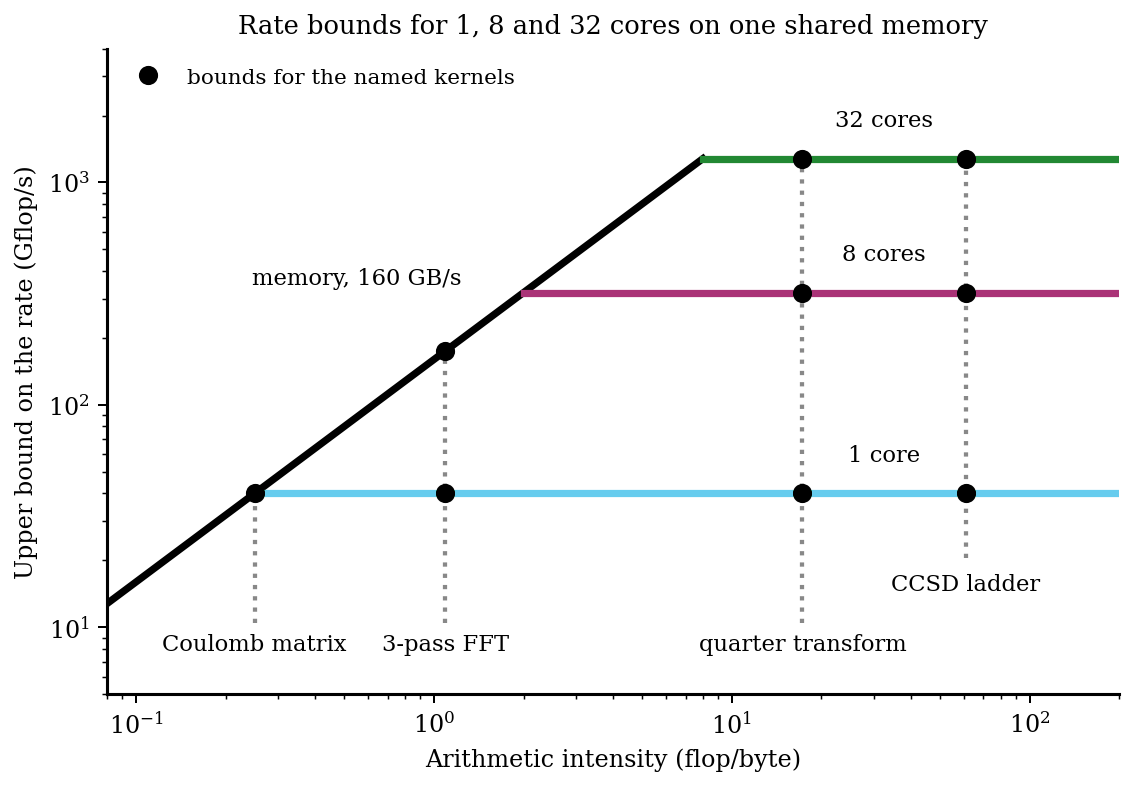

**Problem.** On one core of this model processor, a job spends 50 s in three-pass FFTs and then 50 s in the CCSD ladder, both running at their rate bounds. What is gained by going from 8 to 32 cores, and what by doubling the memory bandwidth?

**Solution.** Over "3-pass FFT", divide the rate at the upper dot by that at the lower one: about 4.4. The FFT part therefore needs at least $50/4.4\approx11.4$ s, on 8 cores and on 32 alike, since its upper dot lies on the memory line below the magenta roof. The ladder's dots climb with every roof, so its time falls as one over the core count:

- 8 cores: $11.4+6.25\approx17.7$ s
- 32 cores: $11.4+1.56\approx13.0$ s

Four times the cores shorten the job by a factor of only 1.36.

Now double the bandwidth at 32 cores. The black line rises by a factor of 2, and the FFT dot rises with it, still far below the green roof. The total becomes $5.7+1.56\approx7.3$ s, a gain of 1.8. On one core the same doubling gains nothing, because both kernels already sit on the light-blue roof.

**Scale.** Exchanging the ladder for quarter transforms with equal flop count changes none of these times, although the arithmetic intensity drops more than threefold.